Appendix. The multipath factorisation of a rate constant, in seven problems

Conventions and premises

An atom A reacts with a flexible molecule R in an ideal gas at temperature T, and β = 1/(k_B T). The rate constant k is defined so that k n_A n_R is the number of reactive events per unit volume and time. Here n_A and n_R are number densities, and n_R counts all conformers together.

The conformers of R carry the index i. The zero-point level of conformer i lies E_i above that of the lowest, so E_1 = 0. The transition structures, which are first-order saddle points, carry the index j, and each defines one reaction path. The zero-point level of the bound modes of structure j lies V + ε_j above that of the separated reactants with R in its lowest conformer. The lowest transition structure has ε_1 = 0, so V is its barrier including zero-point energy.

The partition functions q_A, q_i and q‡_j are taken per unit volume, each measured from its own zero-point level. They contain translation, electronic degeneracy and, for the polyatomic species, rotation and bound vibrations. The rotational part is divided by the symmetry number σ, the number of proper rotations that map the structure onto itself. Structures that differ by an overall rotation or a permutation of identical atoms count as one. Mirror images that cannot be superposed count as two.

Three premises are used throughout.

(a) The reactants, including the populations of the conformers, stay in thermal equilibrium during the reaction.

(b) The configuration space of R and the dividing surface split into non-overlapping regions, one for each structure, so that partition functions and fluxes add.

(c) On each path the reaction coordinate separates from the bound modes. A system arriving with energy E in this coordinate, measured from the level V + ε_j, passes to products with probability P_j(E) and does not return.

Problem 1. The rate through one path

Find the contribution k_j of path j to the rate constant.

Solution. By (b) the partition function of R is

Q_R = Σ_i q_i e^(−βE_i).   (1)

By (a) an incoming state of the pair with total energy E_tot has the mean occupation (n_A/q_A)(n_R/Q_R) e^(−βE_tot). Along the reaction coordinate there are dp/h states per unit length in the momentum interval dp. They move with velocity dE/dp, so their flux at unit occupation is dE/h. By (c) the sum over the other degrees of freedom gives the factor q‡_j e^(−β(V + ε_j)). Weighting the flux with P_j(E), integrating over E and dividing by n_A n_R gives

k_j = γ_j q‡_j e^(−β(V + ε_j)) / (βh q_A Q_R),   (2)

where the transmission coefficient is

γ_j = β ∫ P_j(E) e^(−βE) dE.   (3)

For classical passage P_j is 0 below E = 0 and 1 above it. Then γ_j = 1, and (2) is the rate of conventional transition-state theory. The denominator contains the whole of Q_R, whichever conformer the path starts from, because by (a) all conformers have the same chemical potential.

Problem 2. The transmission coefficient of a parabolic barrier

Let path j have a parabolic barrier, taken to extend over all energies, with an imaginary frequency of magnitude ω_j = 2πcν_j, where ν_j is a wavenumber. Its transmission probability is given by the Kemble formula, P_j(E) = 1/[1 + exp(−2πE/(ħω_j))]. Evaluate γ_j and show that it increases with ν_j.

Solution. Put y = exp(−2πE/(ħω_j)) and a = βħω_j/(2π). Then e^(−βE) = y^a and β dE = −a dy/y. Equation (3) becomes Euler's integral,

γ_j = a ∫₀^∞ y^(a−1) dy/(1 + y) = πa/sin(πa),

which converges for 0 < a < 1. With x_j = πa,

γ_j = x_j/sin x_j,   x_j = βhcν_j/2,   for T > hcν_j/(2πk_B).   (4)

The derivative of x/sin x is (sin x − x cos x)/sin²x. Its numerator vanishes at x = 0 and has the derivative x sin x, which is positive for 0 < x < π. Hence γ_j starts from 1 and increases with ν_j throughout the range of (4).

Problem 3. The factorisation

Define the single-structure rate constant k_SS by keeping the lowest conformer and the lowest transition structure and setting γ_1 = 1. Express the multipath rate constant k_MP = Σ_j k_j through k_SS. Find the share of each path in the rate, and the ratio of the rates at two sites of the molecule.

Solution. With one term in (1), equation (2) gives

k_SS = q‡_1 e^(−βV) / (βh q_A q_1).   (5)

Introduce the partition function of all transition structures, Q‡ = Σ_j q‡_j e^(−βε_j), and define

F_TS = Q‡/q‡_1,   F_R = Q_R/q_1,
w_j = q‡_j e^(−βε_j)/Q‡,   ⟨γ⟩ = Σ_j w_j γ_j.   (6)

The Boltzmann weights w_j are positive and sum to 1. Since q‡_j e^(−βε_j) = w_j Q‡, the sum of (2) over all paths is

k_MP = ⟨γ⟩ Q‡ e^(−βV) / (βh q_A Q_R).

Substituting Q‡ = F_TS q‡_1 and Q_R = F_R q_1 and comparing with (5) gives

k_MP = (F_TS/F_R) ⟨γ⟩ k_SS.   (7)

This result rests on (a) to (c) and holds for any P_j for which (3) converges. Each F is at least 1, because its sum contains the reference term and no negative terms. Further transition structures therefore raise the rate, and further reactant conformers lower it. If the single-structure rate is quoted with its own transmission coefficient, as γ_1 k_SS, the factor ⟨γ⟩ in (7) becomes ⟨γ⟩/γ_1.

The share of path j in the rate is

f_j = k_j/k_MP = w_j γ_j/⟨γ⟩,   (8)

which exceeds w_j when γ_j exceeds the mean.

The derivation also applies to any subset of the paths. Each site then has its own lowest structure, its own V, k_SS and F_TS, and weights normalised within the site, whereas F_R is common to all sites. For two sites p and s it cancels:

k_MP,s/k_MP,p = (F_TS,s/F_TS,p) (⟨γ⟩_s/⟨γ⟩_p) (k_SS,s/k_SS,p).   (9)

Problem 4. The error from omitted transmission coefficients

All weights are known, but γ_j has been computed for a retained set K of paths and not for the omitted set O, whose total weight is w < 1. Replace each omitted γ_j by the weighted mean of the retained ones, and bound the resulting error.

Solution. The mean over the retained set is

γ_K = Σ_(j∈K) w_j γ_j/(1 − w).

After the replacement the mean over all paths is (1 − w)γ_K + wγ_K = γ_K. The approximate rate constant is thus k_app = (F_TS/F_R) γ_K k_SS, where F_TS still includes every structure.

For the omitted paths define the relative deviations d_j = γ_j/γ_K − 1, and let δ be the largest of the |d_j|. Then

⟨γ⟩ = (1 − w)γ_K + Σ_(j∈O) w_j γ_K (1 + d_j) = γ_K [1 + Σ_(j∈O) w_j d_j].

The other factors of (7) are the same in k_MP and k_app. The error relative to k_app is therefore

η = (k_MP − k_app)/k_app = Σ_(j∈O) w_j d_j,   (10)

and the triangle inequality gives

|η| ≤ wδ.   (11)

Equality holds when all omitted paths have the same d_j. Relative to k_MP the error is (k_app − k_MP)/k_MP = −η/(1 + η). Since 1 + η ≥ 1 − wδ,

|k_app − k_MP|/k_MP ≤ wδ/(1 − wδ)   for wδ < 1.   (12)

This bound is reached when every d_j equals −δ.

For parabolic barriers δ can be bounded without the individual γ_j. If the omitted wavenumbers lie between ν_min and ν_max, both within the range of (4), the monotonic increase found in Problem 2 gives

δ ≤ max[γ(ν_max)/γ_K − 1, 1 − γ(ν_min)/γ_K],   (13)

with equality when both ends of the interval belong to omitted paths.

If the omitted structures are deleted from F_TS as well, the rate constant becomes (1 − w)k_app. The fraction of k_MP lost is then 1 − (1 − w)/(1 + η), which equals w even when all γ_j are the same.

Problem 5. Counting the structures of H + n-butane

Consider H + CH₃CH₂CH₂CH₃ → H₂ + C₄H₉ in the following model. Each C–C bond has three staggered wells, anti (t) and gauche (g+ and g−). Each conformer has one transition structure for abstraction of each of its hydrogen atoms, and every structure has the highest symmetry its labels allow. All conformers have the same q_i, and all transition structures the same q‡_j. Find F_R and the F_TS of the primary (p) and secondary (s) sites.

Solution. Turning a methyl group from one well to the next permutes identical atoms and gives no new structure. The conformers are thus labelled by the backbone angle C1–C2–C3–C4. The t conformer, taken as the lowest, has symmetry C₂h. The mirror images g+ and g− have symmetry C₂ and energy E_g. All three have σ = 2, and

F_R = 1 + 2e^(−βE_g).   (14)

In each conformer the twofold axis exchanges the ends of the chain and pairs the hydrogen atoms. The six primary atoms therefore give three distinct transition structures per conformer, and the four secondary atoms give two. There are nine primary and six secondary structures in all. Each has σ = 1, because the attacking atom removes the twofold axis.

Mirror images have equal ε_j and γ_j and are collected in classes of multiplicity m. Label a primary structure by the angle H–C1–C2–C3 of the abstracted atom, followed by the backbone angle. Reflection exchanges g+ and g−, which leaves five classes:

P1: (t, t), m = 1
P2: (g+, t) and (g−, t), m = 2
P3: (t, g+) and (t, g−), m = 2
P4: (g+, g+) and (g−, g−), m = 2
P5: (g+, g−) and (g−, g+), m = 2

In a secondary structure the attacked carbon C2 carries four different groups, so the six structures form three mirror pairs, each with m = 2. Class S1 has a t backbone. Classes S2 and S3 have a gauche backbone, with the abstracted atom anti and gauche to C4, respectively.

Take P1 and one member of S1 as the lowest structures of their sites, and write b_j = e^(−βε_j). Then

F_TS,p = 1 + 2(b_P2 + b_P3 + b_P4 + b_P5),
F_TS,s = 2(1 + b_S2 + b_S3).   (15)

The mirror image of the lowest secondary structure is counted in F_TS,s and must not be counted again in k_SS.

If each ε_j equals the energy of the parent conformer, (14) and (15) give F_TS,p/F_R = 3 and F_TS,s/F_R = 2. The ratio of symmetry numbers in (5) supplies a further factor 2. The products, 6 and 4, are the numbers of primary and secondary hydrogen atoms.

Problem 6. Rate constants at the two sites

Complete the model with the following assumed parameters; the results are those of the model and not measured properties of butane. The gauche energy is E_g = 30 meV, and the barriers are V_p = 450 meV and V_s = 350 meV. The barriers are parabolic, with these assumed energies and wavenumbers:

Class | ε_j (meV) | ν_j (cm⁻¹)
P1 | 0 | 1400
P2 | 5 | 1350
P3 | 30 | 1450
P4 | 35 | 1300
P5 | 50 | 1500
S1 | 0 | 1250
S2 | 25 | 1150
S3 | 35 | 1300

Of the 38 bound vibrations of a transition structure, 36 are assumed to have together the same partition function as the 36 vibrations of butane. The other two are harmonic bends of assumed wavenumber ν_b = 300 cm⁻¹. Apart from symmetry numbers, the rotational partition function of a transition structure is assumed to be ρ = 1.2 times that of butane. The atom and the transition structures are taken as doublets, and butane as a singlet. The masses are m_H = 1.008 amu and m_R = 58.12 amu. Evaluate (7) for both sites at 500 K and 1000 K.

Solution. The electronic degeneracies cancel in (5). A particle of mass M has the translational partition function (2πM/(βh²))^(3/2) per unit volume, so the translational factors combine to Λ³, where

Λ = h (β/(2πμ))^(1/2),   μ = m_H m_R/(m_H + m_R).

Rotation contributes 2ρ, the 2 being the ratio of symmetry numbers. Each bend, measured from its zero-point level, contributes 1/(1 − e^(−βhcν_b)). Hence

k_SS = 2ρ Λ³ e^(−βV) / [βh (1 − e^(−βhcν_b))²],   (16)

with V = V_p or V_s. The largest wavenumber in the table restricts (4) to T > 343 K, which both temperatures satisfy.

At 500 K, equations (4), (6) and (8) give the following class weights, transmission coefficients and shares of the site rate.

Class | m w_j | γ_j | m f_j
P1 | 0.189 | 2.23 | 0.191
P2 | 0.337 | 2.08 | 0.317
P3 | 0.188 | 2.40 | 0.204
P4 | 0.168 | 1.96 | 0.149
P5 | 0.118 | 2.59 | 0.139
S1 | 0.499 | 1.85 | 0.507
S2 | 0.279 | 1.66 | 0.255
S3 | 0.222 | 1.96 | 0.238

Equation (14) gives F_R = 2.00 at 500 K and 2.41 at 1000 K. The remaining factors follow from (15) and (16); the rate constants are in cm³ s⁻¹ per molecule.

Site, T (K) | F_TS | ⟨γ⟩ | k_SS | k_MP
primary, 500 | 5.29 | 2.21 | 1.05 × 10⁻¹⁵ | 6.16 × 10⁻¹⁵
secondary, 500 | 4.01 | 1.82 | 1.07 × 10⁻¹⁴ | 3.91 × 10⁻¹⁴
primary, 1000 | 6.75 | 1.19 | 3.75 × 10⁻¹³ | 1.25 × 10⁻¹²
secondary, 1000 | 4.83 | 1.14 | 1.20 × 10⁻¹² | 2.74 × 10⁻¹²

At 500 K the ratio k_MP/k_SS is 5.86 at the primary site and 3.65 at the secondary site.

The plot below shows k_MP/k_SS against temperature for both sites, together with the structural factor F_TS/F_R alone, with the assumed energies and wavenumbers held fixed. The structural factor changes little, and at 1000 K it is 2.80 at the primary site and 2.00 at the secondary site. By (7) the two curves of a site differ by the factor ⟨γ⟩, which is close to 1 at the highest temperatures and accounts for the steep rise of k_MP/k_SS on cooling.

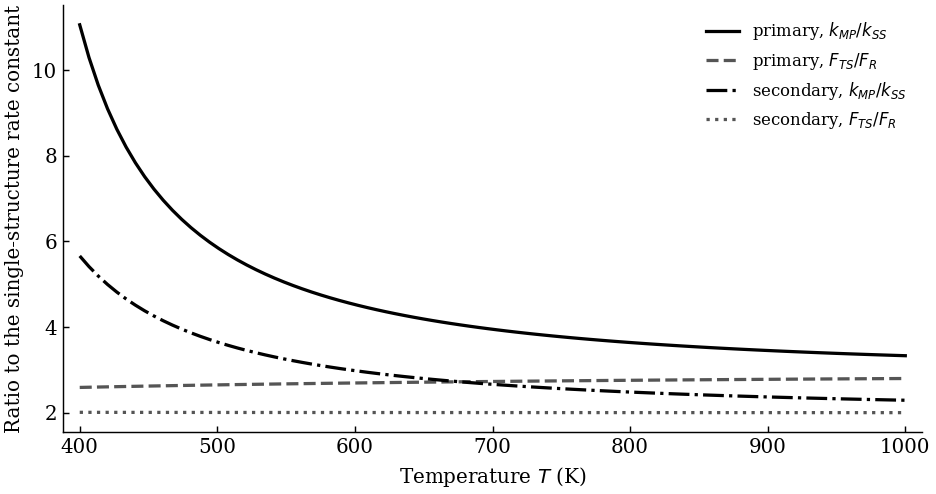

By (16) the single-structure ratio of secondary to primary abstraction is e^(β(V_p − V_s)), which is 10.2 at 500 K. Equation (9) multiplies it by 0.757 for the structures and by 0.823 for the transmission coefficients, giving 6.35. At 1000 K the ratio changes from 3.19 to 2.20. At both temperatures each of the two factors is below 1 and shifts the branching towards the primary site, while the secondary site remains the faster.

Problem 7. Retaining the paths with an anti backbone

In the model of Problem 6 at 500 K, retain the transmission coefficients of P1, P2 and S1 and omit those of the five classes with a gauche backbone. Find k_app, and compare its error with the bounds of Problem 4.

Solution. At the primary site γ_K is the weighted mean over P1 and P2, and the omitted wavenumbers run from 1300 to 1500 cm⁻¹. At the secondary site γ_K is the coefficient of S1, and the omitted wavenumbers run from 1150 to 1300 cm⁻¹. The ends of both intervals belong to omitted paths, so (13) gives δ itself.

Quantity | primary | secondary
w | 0.475 | 0.501
γ_K | 2.14 | 1.85
δ | 0.213 | 0.101
k_app (cm³ s⁻¹) | 5.95 × 10⁻¹⁵ | 3.97 × 10⁻¹⁴
η (%) | 3.42 | −1.47
bound (11) (%) | 10.1 | 5.04
(k_app − k_MP)/k_MP (%) | −3.31 | 1.49
bound (12) (%) | 11.3 | 5.31

Both bounds are satisfied at both sites. They are not reached, because at each site the d_j have both signs and partly cancel in (10). Deleting the gauche structures from F_TS as well would lose 49.2 % of the primary rate and 49.3 % of the secondary rate, in each case more than bound (12) allows for the replacement.

For the sum over the two sites, η is the mean of the two site values weighted by their k_app. Its magnitude is therefore at most the same weighted mean of wδ, which is 5.70 %. With transmission coefficients for three of the eight classes, the model gives a total rate constant of 4.56 × 10⁻¹⁴ cm³ s⁻¹ for H + n-butane at 500 K. The sum over all fifteen paths is 4.52 × 10⁻¹⁴ cm³ s⁻¹, which corresponds to η = −0.83 %.